# Removing the substrate node of a package: a wrong attempt and its repair

## The model and the exercise

A package substrate is modelled as one isothermal node $s$, joined by five conductances to five isothermal terminals. Such a network is called a *star*. The premises are a steady state, positive conductances that do not depend on temperature, and no heat source at $s$. The conductances in the table are assumed parameters of a model package, and all numerical results belong to that model.

| Index $i$ | Terminal | Assumed $G_i$ (W/K) |
|---|---|---|
| 1 | die | 2 |
| 2 | solder balls | 1 |
| 3 | lid foot | 0.3 |
| 4 | board, across the gap under the substrate | 0.2 |
| 5 | ambient air | 0.1 |

Temperatures are written as rises $\theta$ above ambient, so $\theta_5=0$. The heat flow $q_i$ counts as positive from terminal $i$ into the substrate. Each branch obeys

$$q_i=G_i(\theta_i-\theta_s), \tag{1}$$

and, since the node neither stores nor generates heat,

$$\sum_i q_i=0. \tag{2}$$

A *mesh* has no internal node. It joins the terminals directly by conductances $G_{ij}=G_{ji}$, so that

$$q_i=\sum_{j\ne i}G_{ij}(\theta_i-\theta_j). \tag{3}$$

A star and a mesh are *equivalent* if they give the same flows for every set of terminal temperatures.

**The exercise.** The die sends $q_1=P$ = 10 W into the substrate. The solder balls, lid foot and board are held at rises of 40 K, 45 K and 35 K respectively. Replace the star by a mesh and find the die rise $\theta_1$.

Four abbreviations will be used:

- $S=G_1+G_2+G_3+G_4+G_5$ = 3.60 W/K, the sum over all branches;
- $S'=G_1+G_2+G_3+G_4$ = 3.50 W/K, the sum over the solid terminals;
- $H=G_2+G_3+G_4$ = 1.50 W/K;
- $B=G_2\theta_2+G_3\theta_3+G_4\theta_4$ = 60.5 W.

## The wrong attempt

**This attempt is wrong, and so is its answer.** Its temperatures, flows and mesh conductances carry primes. Try to find the faulty line as you read.

The attempt argues that the substrate temperature is a conductance-weighted mean of the terminal temperatures, and that the ambient, being at zero, can be left out of that mean:

$$\theta_s'=\frac{G_1\theta_1+G_2\theta_2+G_3\theta_3+G_4\theta_4}{S'}. \tag{W1}$$

Substituting this in (1) gives a mesh of six links among the four solid terminals:

$$q_i'=\sum_{j\le4,\ j\ne i}G_{ij}'(\theta_i-\theta_j),\qquad G_{ij}'=\frac{G_iG_j}{S'}. \tag{W2}$$

For the die this reads $P=(G_1/S')(H\theta_1'-B)$. With $S'=G_1+H$, the solution is

$$\theta_1'=\frac{P}{G_1}+\frac{P+B}{H}. \tag{W3}$$

The wrong answer is a die rise of 52.00 K. By (1), the substrate rise that goes with it is $\theta_s'=\theta_1'-P/G_1=(P+B)/H$ = 47.00 K.

> **Predict.** Use this substrate temperature in (1) for each of the other four branches. How much heat should leave the substrate in total, and how much does?

## The symptom

By (2), the heat leaving must equal the 10 W that the die supplies. The attempt sends 7.00 W to the solder balls, 0.60 W to the lid foot and 2.40 W to the board. These three already use up the whole supply. They must do so, because each link in (W2) adds to one flow what it subtracts from another, making $q_1'+q_2'+q_3'+q_4'=0$.

But the substrate is warmer than the air, so branch 5 carries away a further $G_5\theta_s'$ = 4.70 W. In total 14.70 W leaves a node that receives 10 W. **A source-free node is creating heat.**

A second check needs no solution of the exercise. Hold all four solid terminals at one common rise $\theta$. Every temperature difference in (W2) vanishes, so the wrong mesh draws no heat. In the star, the four solid branches are now in parallel, and their sum $S'$ is in series with $G_5$. The star therefore draws

$$Q=\frac{S'G_5}{S'+G_5}\,\theta=\frac{S'G_5}{S}\,\theta, \tag{4}$$

which is 3.89 W at a common rise of 40 K. The two networks are not equivalent.

> **Predict.** Write out the balance (2) with all five branches. In how many places does $G_5$ appear, and from how many does $\theta_5=0$ remove it?

## The faulty line

Inserting (1) in (2) and collecting the terms in $\theta_s$ gives

$$G_1\theta_1+G_2\theta_2+G_3\theta_3+G_4\theta_4+G_5\theta_5=(S'+G_5)\,\theta_s.$$

The ambient conductance appears twice. On the left it multiplies $\theta_5$, and that term vanishes. On the right it multiplies $\theta_s$, and that term stays.

The faulty line is **(W1)**: its denominator must be $S$. Choosing the ambient as the zero of temperature does not disconnect it. Line (W1) is the balance for $G_5=0$, and (W2) and (W3) follow from it without further error. The attempt has thus solved the problem of a substrate insulated from the air.

## The mended derivation

Take a star with any number $N$ of terminals, counting the ambient as one of them. Equations (1) and (2) give

$$\theta_s=\frac{1}{S}\sum_{j=1}^{N}G_j\theta_j,\qquad S=\sum_{k=1}^{N}G_k. \tag{5}$$

> **Predict.** After (5) is put into (1), how can the lone $\theta_i$ be rewritten so that the flow contains temperature differences alone?

Write $\theta_i=\sum_jG_j\theta_i/S$, which holds because the weights $G_j/S$ add up to one. Then

$$q_i=\frac{G_i}{S}\sum_{j=1}^{N}G_j(\theta_i-\theta_j).$$

The term $j=i$ vanishes, and what remains has the form (3). Equivalence requires the coefficient of each $\theta_j$ to agree, so the equivalent mesh is unique:

$$\boxed{G_{ij}=\frac{G_iG_j}{\sum_{k=1}^{N}G_k}} \tag{6}$$

It has one link for each of the $N(N-1)/2$ pairs of terminals. The package therefore needs ten links, four of which end at the ambient.

| Link | Wrong mesh (W/K) | Mended mesh (W/K) |
|---|---|---|
| die to balls | 0.571 | 0.556 |
| die to lid foot | 0.171 | 0.167 |
| die to board | 0.114 | 0.111 |
| balls to lid foot | 0.0857 | 0.0833 |
| balls to board | 0.0571 | 0.0556 |
| lid foot to board | 0.0171 | 0.0167 |
| die to ambient | absent | 0.0556 |
| balls to ambient | absent | 0.0278 |
| lid foot to ambient | absent | 0.00833 |
| board to ambient | absent | 0.00556 |

Both symptoms are now gone. The four ambient links carry $\sum_{i\le4}G_{i5}\theta_i=G_5\theta_s$, the same heat as branch 5 of the star, and they draw it from the solid terminals. Their conductances add up to $S'G_5/S$, which reproduces (4).

For the die, (3) and (6) give $P=(G_1/S)\left[(H+G_5)\theta_1-B\right]$. With $S=G_1+H+G_5$,

$$\theta_1=\frac{P}{G_1}+\frac{P+B}{H+G_5},\qquad \theta_s=\frac{P+B}{H+G_5}. \tag{7}$$

The mended die rise is **49.06 K**.

## The size of the error

Each of the six wrong links is too large by the fraction

$$\frac{G_{ij}'}{G_{ij}}-1=\frac{S}{S'}-1=\frac{G_5}{S'},$$

which is 2.86 %.

> **Predict.** Is the relative error of the substrate rise smaller than this, equal to it or larger?

Subtract (7) from (W3). The term $P/G_1$ cancels, so the die and the substrate share the same absolute error:

$$\Delta=(P+B)\left(\frac1H-\frac1{H+G_5}\right)=\frac{G_5}{H}\,\theta_s. \tag{8}$$

The relative error of the substrate rise is $G_5/H$ = 6.67 %. It is larger than that of the links because $H<S'$. The die comes out too hot by $\Delta$ = 2.94 K, or 5.99 % of its rise.

| Quantity | Wrong | Mended |
|---|---|---|
| die rise (K) | 52.00 | 49.06 |
| substrate rise (K) | 47.00 | 44.06 |
| flow from the die (W) | 10.00 | 10.00 |
| flow from the balls (W) | -7.00 | -4.06 |
| flow from the lid foot (W) | -0.60 | 0.28 |
| flow from the board (W) | -2.40 | -1.81 |
| flow from the ambient (W) | -4.70 | -4.41 |
| sum of the flows (W) | -4.70 | 0 |

By (1), each of the flows $q_2$, $q_3$, $q_4$ is in error by $-G_i\Delta$. Together these errors amount to $-H\Delta=-G_5\theta_s$: the heat that should go to the air has been pushed into the three held terminals. The heat reaching the solder balls is overstated by 72 %. The flow at the lid foot even has the wrong sign, since the lid foot heats the substrate in the mended solution and cools it in the wrong one.

The temperature rises of the die and the substrate are plotted against $G_5$, with $P$, the other four conductances and the three held rises fixed at their values in the exercise. The wrong rises ignore $G_5$ and are correct only at $G_5=0$, while the mended ones both fall below them by the same growing gap $\Delta$. The flow at the lid foot changes sign where $\theta_s$ crosses $\theta_3$ = 45 K, at $G_5$ = 0.067 W/K, which is below the assumed 0.1 W/K.

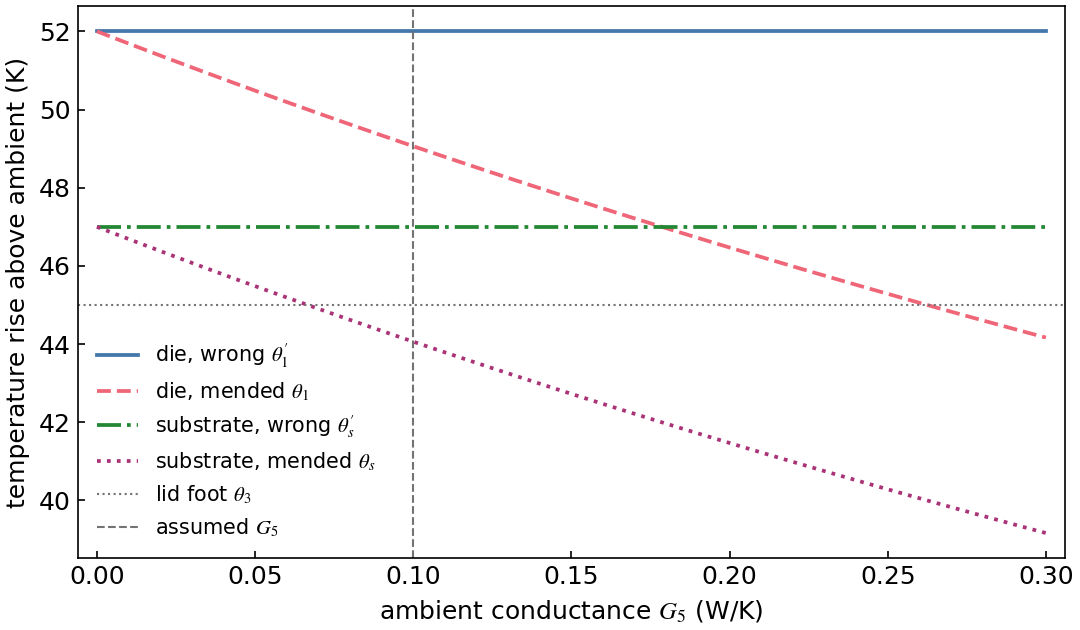

## Which meshes come from a star?

A star with five terminals has five conductances, while its mesh has ten. The ten are therefore tied to one another.

> **Predict.** Choose four distinct terminals $i,j,k,l$ and split them into two pairs. Using (6), does the product of the two links depend on the split?

It does not, since each of the three splits gives $G_iG_jG_kG_l/S^2$. A mesh with $N\ge4$ that is equivalent to a star must therefore satisfy

$$\boxed{G_{ij}G_{kl}=G_{ik}G_{jl}=G_{il}G_{jk}} \tag{9}$$

for all distinct $i,j,k,l$. This is the realizability test.

If every link is positive, the condition is also sufficient, as the following construction proves. For each terminal $i$, choose two other distinct terminals $j,k$ and define

$$a_i=\sqrt{\frac{G_{ij}G_{ik}}{G_{jk}}}.$$

The expression is symmetric in $j$ and $k$. Replacing $k$ by a fourth terminal $l$ leaves it unchanged, because (9) gives $G_{ik}/G_{jk}=G_{il}/G_{jl}$. Any pair can be turned into any other by at most two such replacements, so $a_i$ does not depend on the choice.

Now evaluate $a_i$ and $a_j$ with the same third terminal $k$:

$$a_i^2a_j^2=\frac{G_{ij}G_{ik}}{G_{jk}}\cdot\frac{G_{ij}G_{jk}}{G_{ik}}=G_{ij}^2.$$

Hence $G_{ij}=a_ia_j$. Define the branches of a star by

$$G_i=a_iA,\qquad A=\sum_{k=1}^{N}a_k. \tag{10}$$

They add up to $A^2$, so (6) returns $a_ia_j=G_{ij}$, as required. The star is unique: any star that yields the mesh has $a_i=G_i/\sqrt S$ and $A=\sqrt S$, and so obeys (10). For $N=3$ there is a single choice of $j,k$, and the same construction works for every positive mesh with no further condition.

In the mended package mesh, the three products for terminals 1 to 4 all equal 0.00926 W²/K², and (10) applied to all five terminals returns the five assumed branches.

> **Predict.** Add a direct path from die to lid foot that bypasses the substrate, with an assumed conductance $G_x$ = 1 W/K. Can a single star still represent the network?

The bypass changes $G_{13}$ to $G_{13}+G_x$ and leaves the other links alone. The product $(G_{13}+G_x)G_{24}$ becomes 0.0648 W²/K², while $G_{12}G_{34}$ and $G_{14}G_{23}$ keep their value. Condition (9) fails, so no single star is equivalent to this network.

## Would the test have caught the slip?

> **Predict.** Apply (9) to the wrong mesh (W2). Does it pass?

It passes. All three products equal $G_1G_2G_3G_4/S'^2$ = 0.00980 W²/K², because a denominator shared by all links cannot spoil their equality. Applying (10) returns $G_1$ to $G_4$ and no ambient branch, which is the insulated substrate found earlier.

The slip can also be made directly in (6), by keeping all ten links but dividing each by $S'$. Every link is then too large by the factor $\lambda=S/S'$. This mesh conserves heat, since it has the form (3), and it satisfies (9). Its die equation is the mended one with $P$ replaced by $P/\lambda=P-PG_5/S$. By (7), its die rise is then too low by

$$\frac{G_5}{S}\,P\left(\frac1{G_1}+\frac1{H+G_5}\right),$$

or 0.31 K. Reconstruction exposes this version, because (10) returns $\lambda G_i$ for every branch: the die branch comes back as 2.06 W/K instead of 2 W/K.

Passing (9) thus shows that a positive mesh belongs to some star. To confirm that it belongs to the intended one, rebuild the branches with (10) and compare each with the original, including the branch to ambient.